# Why do asymmetric-top levels pair by $K_a$ at the top and by $K_c$ at the bottom?

**Question.** I am modelling the pure rotational spectrum of a process gas, with its molecule treated as a rigid asymmetric top. The rotational constants are assumed: $A=$ 0.50, $B=$ 0.40 and $C=$ 0.25 cm$^{-1}$. I diagonalised the Hamiltonian at $J=$ 12. The highest levels come in close pairs that share $K_a$, the lowest in close pairs that share $K_c$, and in between the pairing is lost. Can I predict where the pairs lie, where one kind of pairing gives way to the other, and how many levels fall on each side, without diagonalising?

## Answer

Yes. Plot the energy over the direction of the angular momentum in the molecular frame. The two kinds of doublet belong to two kinds of region on that surface. The problems below build this up step by step.

**Conventions.** Energies are wavenumbers and angular momentum is in units of $\hbar$. The constants satisfy $A>B>C$, and

$$H=AJ_a^2+BJ_b^2+CJ_c^2 .$$

Components along molecular axes obey $[J_a,J_b]=-iJ_c$ and its cyclic permutations. $J$ is an integer, and each level is counted once, without its $2J+1$ orientations in space. There are then $2J+1$ levels for each $J$. The results hold for the rigid rotor at leading order in large $J$.

---

### Problem 1: The energy surface

*Let $\mathbf u$ be the unit vector along $\mathbf J$ in the molecular frame. Find the stationary points of the classical energy and the contour that separates its different kinds of orbit.*

**Solution.** With $|\mathbf J|^2=J(J+1)$ the classical energy is $E=J(J+1)\,e(\mathbf u)$, where

$$e(\mathbf u)=Au_a^2+Bu_b^2+Cu_c^2,\qquad u_a^2+u_b^2+u_c^2=1 .$$

A Lagrange multiplier $\lambda$ gives $(A-\lambda)u_a=(B-\lambda)u_b=(C-\lambda)u_c=0$. Since the constants differ, $\mathbf u$ must lie along a principal axis. Eliminating one component at a time shows what each point is:

$$e=A-(A-B)u_b^2-(A-C)u_c^2,$$
$$e=B+(A-B)u_a^2-(B-C)u_c^2,$$
$$e=C+(A-C)u_a^2+(B-C)u_b^2 .$$

The points $\pm a$ are maxima, $\pm c$ are minima and $\pm b$ are saddles. The contour through the saddles has $e=B$, so the separatrix energy is

$$E_s=B\,J(J+1).$$

On it, $\sqrt{A-B}\,u_a=\pm\sqrt{B-C}\,u_c$. These are two planes through the $b$ axis, and they cut the sphere in two great circles. The circles divide the sphere into four lunes: two around $\pm a$ with $e>B$, and two around $\pm c$ with $e<B$. An orbit above $E_s$ therefore circles $+a$ or $-a$, and an orbit below $E_s$ circles $+c$ or $-c$.

---

### Problem 2: The wobbling ladders

*Find the levels near the maxima and the minima for fixed $n=0,1,2,\dots$ and large $J$.*

**Solution.** Use $J_a^2=J(J+1)-J_b^2-J_c^2$ to write, without approximation,

$$H=AJ(J+1)-(A-B)J_b^2-(A-C)J_c^2 .$$

Near $+a$ we have $J_a\approx J$. Define $Q=J_b/\sqrt J$ and $P=-J_c/\sqrt J$. Then

$$[Q,P]=-\frac{[J_b,J_c]}{J}=\frac{iJ_a}{J}\approx i ,$$

so $Q$ and $P$ act as an oscillator's coordinate and momentum, and

$$H\approx AJ(J+1)-J\left[(A-B)Q^2+(A-C)P^2\right].$$

For positive $\alpha,\beta$, the rescaling $Q=(\beta/\alpha)^{1/4}Q'$, $P=(\alpha/\beta)^{1/4}P'$ preserves the commutator and turns $\alpha Q^2+\beta P^2$ into $\sqrt{\alpha\beta}\,(Q'^2+P'^2)$. Its eigenvalues are $(2n+1)\sqrt{\alpha\beta}$. Hence

$$\boxed{E_n^{(a)}=AJ(J+1)-(2n+1)J\sqrt{(A-B)(A-C)}+O(1)}$$

The size of the remainder follows from the step $J_a\approx J$. At fixed $n$, $J_b^2+J_c^2$ is of order $J$, so $J-J_a$ is of order 1. The commutator is then off by a relative amount of order $1/J$, which shifts an oscillator energy of order $J$ by an amount of order 1.

Near the minima, eliminate $J_c^2$ instead:

$$H=CJ(J+1)+(A-C)J_a^2+(B-C)J_b^2 .$$

With $[J_a,J_b]=-iJ_c$ and $J_c\approx J$, the same steps give

$$\boxed{E_n^{(c)}=CJ(J+1)+(2n+1)J\sqrt{(A-C)(B-C)}+O(1)}$$

**Check.** For $B=C$ the levels are $BJ(J+1)+(A-B)K^2$. Setting $K=J-n$ gives

$$E=AJ(J+1)-(A-B)\left[(2n+1)J-n^2\right].$$

The term linear in $J$ agrees with the ladder, and $(A-B)n^2$ is the remainder of order 1.

---

### Problem 3: Why the levels come in pairs

*The ladder around $-a$ has the same energies as the one around $+a$. How fast does the splitting between partners fall with $J$?*

**Solution.** Expand a state in eigenstates $|K\rangle$ of $J_a$, with coefficients $c_K$. The nonzero matrix elements are

$$\langle K|H|K\rangle=AK^2+\tfrac12(B+C)\left[J(J+1)-K^2\right],$$

$$\langle K{+}2|H|K\rangle=\tfrac14(B-C)\sqrt{[J(J+1)-K(K+1)]\,[J(J+1)-(K+1)(K+2)]} .$$

States of the two wells, centred at $K\approx J$ and $K\approx-J$, are linked through the values of $K$ between them. For large $J$ the square root tends to $J^2-K^2$. At fixed $n$ the energy is $AJ^2$ to leading order. Put both into the eigenvalue equation and divide by $J^2-K^2$:

$$A-\frac{B+C}{2}=\frac{B-C}{4}\,\frac{c_{K+2}+c_{K-2}}{c_K}.$$

$K$ has dropped out, so the coefficients fall by a constant factor $e^{-\kappa_a}$ per unit of $K$, with

$$\cosh2\kappa_a=\frac{2A-B-C}{B-C}.$$

From $\tanh^2\kappa=(\cosh2\kappa-1)/(\cosh2\kappa+1)$,

$$\tanh\kappa_a=\sqrt{\frac{A-B}{A-C}} .$$

A half-turn about the $c$ axis commutes with $H$ and exchanges $K$ with $-K$. The eigenstates are therefore the even and odd combinations of the two well states. In the WKB tunnelling formula their splitting is proportional to the product of the two well amplitudes at the midpoint $K=0$. Each amplitude has fallen by $e^{-\kappa_aJ}$ there, so

$$\delta E^{(a)}\propto e^{-2\kappa_aJ}\quad\text{up to powers of }J .$$

Exchanging the roles of $A$ and $C$ gives the lower pairs:

$$\delta E^{(c)}\propto e^{-2\kappa_cJ},\qquad \tanh\kappa_c=\sqrt{\frac{B-C}{A-C}} .$$

At fixed $n$ the distance between neighbouring pairs grows in proportion to $J$, while the splitting inside a pair falls exponentially. This is the near-degeneracy.

The two rates obey $\tanh^2\kappa_a+\tanh^2\kappa_c=1$. If $B$ lies closer to $A$ than to $C$, then $\kappa_c>\kappa_a$, and the lower doublets close faster with $J$.

---

### Problem 4: How many levels lie above the separatrix?

*Find the fraction of the $2J+1$ levels with $E>BJ(J+1)$ as $J\to\infty$.*

**Solution.** Weyl's law for angular momentum applies to a Hamiltonian polynomial in the components of $\mathbf J$. As $J\to\infty$, the fraction of levels with $E/[J(J+1)]>\varepsilon$ tends to the fraction of the sphere where $e(\mathbf u)>\varepsilon$, provided the contour $e=\varepsilon$ has zero area. The separatrix consists of two circles, so the condition holds.

Use the $b$ axis as the polar axis:

$$u_a=\sqrt{1-u_b^2}\,\cos\chi,\qquad u_c=\sqrt{1-u_b^2}\,\sin\chi .$$

The area element is $du_b\,d\chi$. The condition $e>B$ becomes $(A-B)\cos^2\chi>(B-C)\sin^2\chi$, or

$$|\tan\chi|<\sqrt{\frac{A-B}{B-C}} .$$

This does not depend on $u_b$. The allowed angles fill two intervals, around $\chi=0$ and $\chi=\pi$, each of width $2\arctan\sqrt{(A-B)/(B-C)}$. Dividing their sum by $2\pi$ gives

$$\boxed{f=\frac2\pi\arctan\sqrt{\frac{A-B}{B-C}}}$$

**Check.** As $B\to C$, $f\to1$: the levels $BJ(J+1)+(A-B)K^2$ lie above $BJ(J+1)$ except for $K=0$. As $B\to A$, $f\to0$. For $B$ midway between $A$ and $C$, $f=\tfrac12$.

The argument of the arctangent is also the ratio of the two ladder steps from Problem 2, $2J\sqrt{(A-B)(A-C)}$ and $2J\sqrt{(A-C)(B-C)}$. The leading-order ladders at the two ends thus fix the division of the levels between them.

---

### Problem 5: The level density at the separatrix

*Find the limiting density of levels in energy, and its behaviour near $E_s$.*

**Solution.** Let $\varepsilon=E/[J(J+1)]$. By Weyl's law the smoothed density is

$$\frac{dN}{dE}=\frac{2J+1}{J(J+1)}\,\rho(\varepsilon),\qquad \rho(\varepsilon)=\frac1{4\pi}\int\delta\big(\varepsilon-e(\mathbf u)\big)\,d\Omega .$$

Take $B<\varepsilon<A$ and use the $a$ axis as the polar axis, with $u=u_a$, $u_b=\sqrt{1-u^2}\cos\varphi$ and $u_c=\sqrt{1-u^2}\sin\varphi$. On the contour $e=\varepsilon$,

$$(B-C)(1-u^2)\sin^2\varphi=(A-B)u^2-(\varepsilon-B)\equiv S,$$
$$(B-C)(1-u^2)\cos^2\varphi=(\varepsilon-C)-(A-C)u^2\equiv T .$$

Therefore $|\partial e/\partial\varphi|=2\sqrt{ST}$. Each allowed $u$ has four angles $\varphi$, and both signs of $u$ contribute equally. This gives

$$\rho=\frac1{4\pi}\cdot8\int\frac{du}{2\sqrt{ST}}=\frac1\pi\int_{u_1}^{u_2}\frac{du}{\sqrt{ST}},\qquad u_1^2=\frac{\varepsilon-B}{A-B},\quad u_2^2=\frac{\varepsilon-C}{A-C}.$$

The substitution $u^2=u_2^2-(u_2^2-u_1^2)\sin^2\theta$ turns this into a complete elliptic integral, $K(m)=\int_0^{\pi/2}d\theta/\sqrt{1-m\sin^2\theta}$:

$$\rho(\varepsilon)=\frac{K(m)}{\pi\sqrt{(A-B)(\varepsilon-C)}},\qquad m=1-\frac{u_1^2}{u_2^2}=\frac{(B-C)(A-\varepsilon)}{(A-B)(\varepsilon-C)} .$$

For $C<\varepsilon<B$, exchanging the roles of $A$ and $C$ gives

$$\rho(\varepsilon)=\frac{K(1/m)}{\pi\sqrt{(B-C)(A-\varepsilon)}} .$$

**At the top.** For $\varepsilon\to A$, $m\to0$ and $K\to\pi/2$. For large $J$ this gives $dN/dE\to1/[J\sqrt{(A-B)(A-C)}]$. That is the density of two coincident ladders, each with step $2J\sqrt{(A-B)(A-C)}$, in agreement with Problems 2 and 3.

**At the separatrix.** For $\varepsilon\to B$, $m\to1$, where $K(m)\simeq\tfrac12\ln[16/(1-m)]$. From either side,

$$\boxed{\rho(\varepsilon)\simeq\frac{1}{2\pi\sqrt{(A-B)(B-C)}}\,\ln\frac{16(A-B)(B-C)}{(A-C)\,|\varepsilon-B|}}$$

The limiting density diverges logarithmically. At finite $J$ the levels remain discrete, and the divergence appears as a crowding around $E_s$.

---

### Problem 6: $K_a$ against $K_c$ doublets in the model gas

*Apply the results to the process-gas model of the question. Which labels do the doublets carry, and where does the pairing change?*

**Solution.** Number the levels from the top, $k=0,1,\dots,2J$. The label $K_a$ is the value of $|K|$ that the level acquires when $B\to C$ with the energy order kept, and $K_c$ is the value it acquires when $B\to A$. In the first limit the energy rises with $|K|$, and in the second it falls. Counting from the top therefore gives

$$K_a=J-\left\lfloor \tfrac k2\right\rfloor,\qquad K_c=\left\lfloor\tfrac{k+1}2\right\rfloor .$$

- Levels $k=2n$ and $2n+1$ share $K_a=J-n$. For fixed $n$ they are the pair from the two $a$ wells.
- Levels $k=2J-2n$ and $2J-2n-1$ share $K_c=J-n$. They are the pair from the two $c$ wells.

The two pairings are staggered by one level. They change over at the separatrix, where $k\approx(2J+1)f$. To leading order the labels there are

$$K_a\approx(1-f)J,\qquad K_c\approx fJ .$$

Levels with larger $K_a$ belong to the $K_a$ doublets, and levels with larger $K_c$ belong to the $K_c$ doublets.

**Positions.** At $J=$ 12 the ladder steps are 3.79 cm$^{-1}$ at the top and 4.65 cm$^{-1}$ at the bottom. The table compares the ladder formulas, without their remainder, with pair centres from diagonalising the matrix of Problem 3. All entries are in cm$^{-1}$.

| $n$ | $K_a=J-n$: ladder | matrix | $K_c=J-n$: ladder | matrix |
|---|---|---|---|---|
| 0 | 76.1 | 76.1 | 41.3 | 41.3 |
| 1 | 72.3 | 72.5 | 46.0 | 45.8 |
| 2 | 68.5 | 69.3 | 50.6 | 49.8 |

For $n=0$ and $n=1$ the deviation is less than a tenth of the ladder step at both ends.

**Splittings.** The decay rates are $\kappa_a=$ 0.745 and $\kappa_c=$ 1.03. Raising $J$ by one multiplies the exponential factor of the splitting by 0.225 for the $K_a$ doublets and by 0.127 for the $K_c$ doublets. The matrix gives these splittings at $J=$ 12, in cm$^{-1}$:

| $n$ | $K_a=J-n$ doublet | $K_c=J-n$ doublet |
|---|---|---|
| 0 | 4.81 × 10⁻⁷ | 6.27 × 10⁻¹⁰ |
| 1 | 3.96 × 10⁻⁵ | 9.70 × 10⁻⁸ |
| 2 | 0.00136 | 6.41 × 10⁻⁶ |
| 3 | 0.0244 | 2.34 × 10⁻⁴ |
| 4 | 0.228 | 0.00514 |
| 5 | 0.939 | 0.0668 |

Both columns grow with $n$, as the pairs approach the separatrix. In every row the $K_c$ doublet is the tighter one. This is the order expected from $\kappa_c>\kappa_a$, since the assumed $B$ lies closer to $A$ than to $C$.

**Count and changeover.** The separatrix lies at $E_s=$ 62.4 cm$^{-1}$, and the limiting fraction above it is $f=$ 0.436.

| $J$ | $(2J+1)f$ | levels above $E_s$, matrix |
|---|---|---|
| 12 | 10.9 | 11 |
| 40 | 35.3 | 35 |

At $J=$ 12 the changeover is therefore predicted near $K_a\approx$ 6.8 and $K_c\approx$ 5.2. Above it, read your level list as $K_a$ doublets descending from $AJ(J+1)$. Below it, read the list as $K_c$ doublets rising from $CJ(J+1)$.

Levels that share $K_a$ close up towards the top of the list and levels that share $K_c$ towards the bottom, while near $E_s$ the two kinds of spacing become comparable. The points are the spacings of neighbouring levels from the matrix at $J=$ 12, with $A=$ 0.50, $B=$ 0.40 and $C=$ 0.25 cm$^{-1}$. The curve is $2/(dN/dE)$ from the limiting density of Problem 5, which away from $E_s$ is the distance between neighbouring pairs.

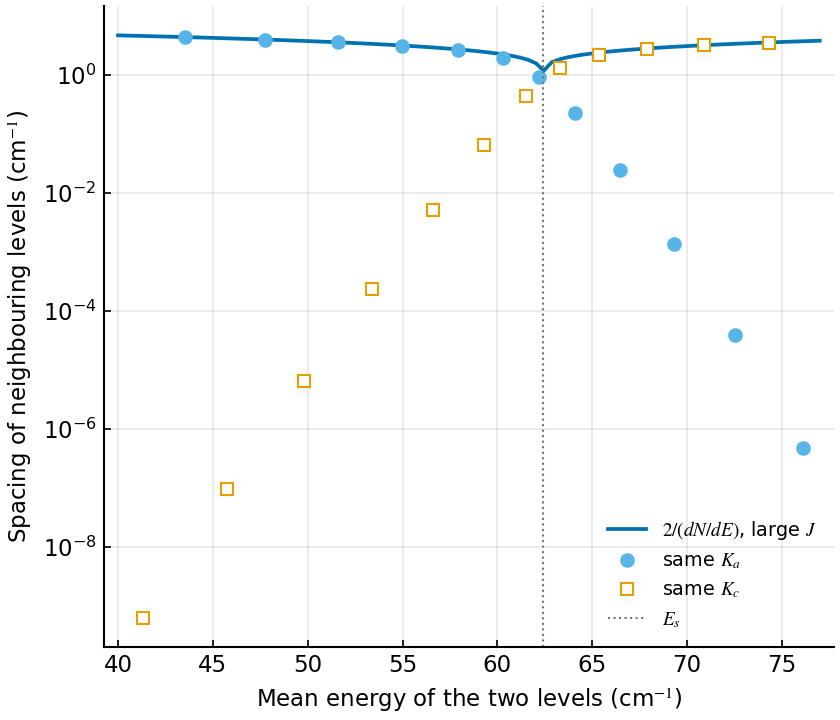

